**Composition contrast of a SiGe/Si superlattice with segregating Ge**

Dear Clara,

Your superlattice has alloy sections of $N$ atomic planes with nominal Ge fraction $x_0$, separated by barriers of $M$ planes deposited without Ge. If a constant share $R$ of the Ge moves up at each new plane, the Ge fractions of the last alloy plane and the last barrier plane differ, in the periodic regime, by

$$C=x_0\,\frac{(1-R^N)(1-R^M)}{1-R^{N+M}} .$$

Below I derive this from a count of atoms, show that $C$ is the full peak-to-trough contrast, and evaluate it for sections of five planes.

## Premises and notation

Planes are numbered $n=1,2,\dots$ in the direction of growth. All compositions are atomic fractions, so a value of 1 means a plane of pure Ge.

1. Each plane has the same number of sites, and each site is filled by Si or Ge. Planes are completed one after another, without desorption.
2. The material deposited as plane $n$ has Ge fraction $f_n$, with $f_n=x_0$ in an alloy section and $f_n=0$ in a barrier.
3. Once plane $n$ lies on plane $n-1$, a fraction $R$ of the Ge atoms in plane $n-1$ trade places with Si atoms of plane $n$. The number $R$ is the same for every plane, with $0<R<1$. After this exchange plane $n-1$ is frozen.
4. Growth starts on Ge-free Si, and $0<x_0\le 1-R$.
5. A Si cap covers the last barrier, so that its top plane also undergoes the exchange of premise 3.

Two compositions belong to each plane. Let $y_n$ be the Ge fraction of plane $n$ while it is the surface, after it has received Ge from below. Let $x_n$ be its final fraction, after it has passed Ge on to plane $n+1$. The contrast concerns $x_n$.

## From atom counting to a recursion

Plane $n$ holds the deposited Ge plus what rises from plane $n-1$:

$$y_n=f_n+R\,y_{n-1}.$$

When it is covered in turn, it loses the fraction $R$ of its Ge and keeps the rest:

$$x_n=(1-R)\,y_n .$$

Each rising Ge atom is replaced by a descending Si atom, so the site count of both planes is preserved. This requires enough Si in the newly deposited plane, $1-f_n\ge R\,y_{n-1}$, which is the same as $y_n\le 1$. Premise 4 secures it by induction. The starting surface has $y_0=0$. If $y_{n-1}\le x_0/(1-R)$, then

$$y_n\le x_0+\frac{R\,x_0}{1-R}=\frac{x_0}{1-R}\le 1 .$$

Now eliminate the surface fraction. Multiplying the first balance by $1-R$ and using $(1-R)\,y_{n-1}=x_{n-1}$ gives

$$x_n=(1-R)\,f_n+R\,x_{n-1}. \tag{1}$$

The final composition of a plane is thus a weighted mean of what was deposited there and the final composition of the plane below.

## One alloy section and one barrier

Let $b'$ be the final Ge fraction of the plane just below an alloy section. Inside the section $f_n=x_0$. Subtracting $x_0$ from both sides of (1) leaves

$$x_n-x_0=R\,(x_{n-1}-x_0).$$

Each plane multiplies the distance from $x_0$ by $R$. After $j$ alloy planes the fraction is therefore

$$u_j=x_0-(x_0-b')\,R^j, \tag{2}$$

and the last alloy plane, $j=N$, has

$$a=x_0(1-R^N)+R^N b'. \tag{3}$$

In the barrier $f_n=0$, and (1) reduces to $x_n=R\,x_{n-1}$. After $k$ barrier planes the fraction is

$$v_k=R^k a, \tag{4}$$

so the last barrier plane has $b=R^M a$.

## Many periods

Label the periods $p=1,2,\dots$ and write $a_p$ and $b_p$ for the last alloy plane and last barrier plane of period $p$. The plane below alloy section $p$ is the last barrier plane of period $p-1$, so $b'=b_{p-1}=R^M a_{p-1}$. The Ge-free start corresponds to $a_0=0$. Equation (3) becomes

$$a_p=x_0(1-R^N)+q\,a_{p-1},\qquad q=R^{N+M}.$$

Repeated substitution down to $a_0=0$ produces a finite geometric sum:

$$a_p=x_0(1-R^N)\sum_{k=0}^{p-1}q^k=x_0(1-R^N)\,\frac{1-q^p}{1-q}.$$

The difference within period $p$ is $C_p=a_p-b_p=(1-R^M)\,a_p$, hence

$$C_p=x_0\,\frac{(1-R^N)(1-R^M)}{1-R^{N+M}}\left(1-R^{p(N+M)}\right). \tag{5}$$

Since $0<q<1$, the last bracket tends to 1 as $p$ grows. The profile then repeats from period to period, with

$$a=\frac{x_0(1-R^N)}{1-R^{N+M}},\qquad b=R^M a,\qquad
C=a-b=x_0\,\frac{(1-R^N)(1-R^M)}{1-R^{N+M}}. \tag{6}$$

This is the stated result. Equation (5) adds the approach to it: period $p$ falls short of the limiting contrast by the relative amount $R^{p(N+M)}$.

## Why this is the peak-to-trough contrast

Because $R^{N+M}<R^N$, the denominator of $a$ in (6) is larger than $1-R^N$, so $a<x_0$. Also $b=R^M a<a$. With $b'=b<x_0$, equation (2) rises at every step from $b$ at $j=0$, the plane below the alloy section, to $a$ at $j=N$. Equation (4) falls at every step from $a$ at $k=0$, the last alloy plane, to $b$ at $k=M$. The last alloy plane is therefore the maximum of the period and the last barrier plane its minimum.

Segregation redistributes Ge between planes but preserves its amount per period. To see this, sum (1) over one period of the repeating profile. The sums of $x_n$ and $x_{n-1}$ are equal by periodicity; call both $S$. Then $S=(1-R)N x_0+R\,S$, which gives $S=N x_0$, the deposited amount.

## What the formula says about your design

**Where the contrast is lost.** The nominal contrast is $x_0$. The loss splits into a deficit at the peak and a residue in the trough, $x_0-C=(x_0-a)+b$, with

$$x_0-a=x_0\,\frac{R^N(1-R^M)}{1-R^{N+M}},\qquad
b=x_0\,\frac{R^M(1-R^N)}{1-R^{N+M}} .$$

Their ratio is

$$\frac{x_0-a}{b}=\frac{R^{-M}-1}{R^{-N}-1}.$$

For $M>N$ it exceeds 1: with barriers thicker than the alloy sections, the peak deficit is the larger loss.

**What a thicker barrier can do.** Put $z=R^M$, which decreases as $M$ increases. The factor of $C$ that depends on $M$ is $g(z)=(1-z)/(1-R^N z)$, with derivative

$$\frac{dg}{dz}=-\frac{1-R^N}{(1-R^N z)^2}<0 .$$

So $C$ grows with $M$, and as $M\to\infty$ it approaches $x_0(1-R^N)$. At fixed $x_0$, $N$ and $R$, barrier thickness cannot lift the contrast above that ceiling.

**How to read $R$ from a profile.** From $b=R^M a$ it follows that

$$R=\left(\frac{b}{a}\right)^{1/M}.$$

Within the model, the ratio of trough to peak fixes $R$ without knowledge of $x_0$. A common scale error in the two Ge fractions cancels.

## Numerical illustration: five-plane alloy sections

Take $N=5$ alloy planes with $x_0=0.15$ and $M=10$ barrier planes. For the exchange fraction I use the assumed value $R=0.8$, so the results below belong to the model. Premise 4 is met, since $x_0$ is smaller than $1-R=0.20$.

The powers needed are $R^N=0.3277$, $R^M=0.1074$ and $R^{N+M}=0.0352$. Equation (6) gives

$$a=0.1045,\qquad b=0.0112,\qquad C=0.0933.$$

Equations (2) and (4) supply the profile of one repeating period:

| Plane | Deposited Ge fraction | Final Ge fraction |
|---|---:|---:|
| Alloy 1 | 0.15 | 0.0390 |
| Alloy 2 | 0.15 | 0.0612 |
| Alloy 3 | 0.15 | 0.0789 |
| Alloy 4 | 0.15 | 0.0932 |
| Alloy 5 | 0.15 | 0.1045 |
| Barrier 1 | 0 | 0.0836 |
| Barrier 5 | 0 | 0.0343 |
| Barrier 10 | 0 | 0.0112 |

The contrast is 62.2 % of the nominal step. Of the loss $x_0-C=0.0567$, the peak deficit contributes 0.0455 and the trough residue 0.0112. An arbitrarily thick barrier would raise the contrast to the ceiling $x_0(1-R^N)=0.1008$. By equation (5), the first period already has a contrast of 0.0900, which is 3.52 % below the limiting value.

The contrast $C$ of the repeating profile is plotted against the exchange fraction $R$ for several barrier thicknesses $M$, with $x_0=0.15$ and $N=5$ held fixed and $R$ reaching up to the limit $1-x_0=0.85$ of premise 4. Every curve falls as $R$ increases. A thicker barrier brings the contrast closer to the ceiling $x_0(1-R^N)$, but the ceiling itself drops with stronger segregation.

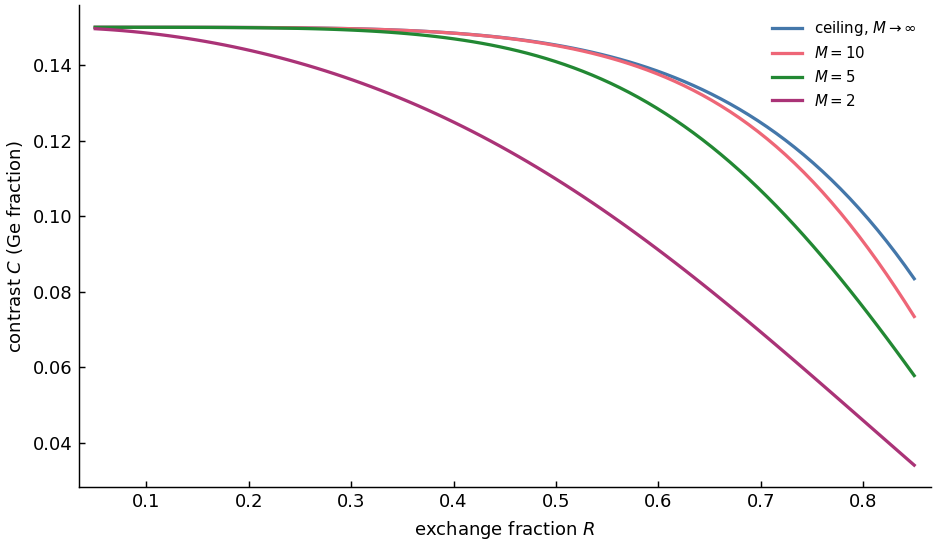

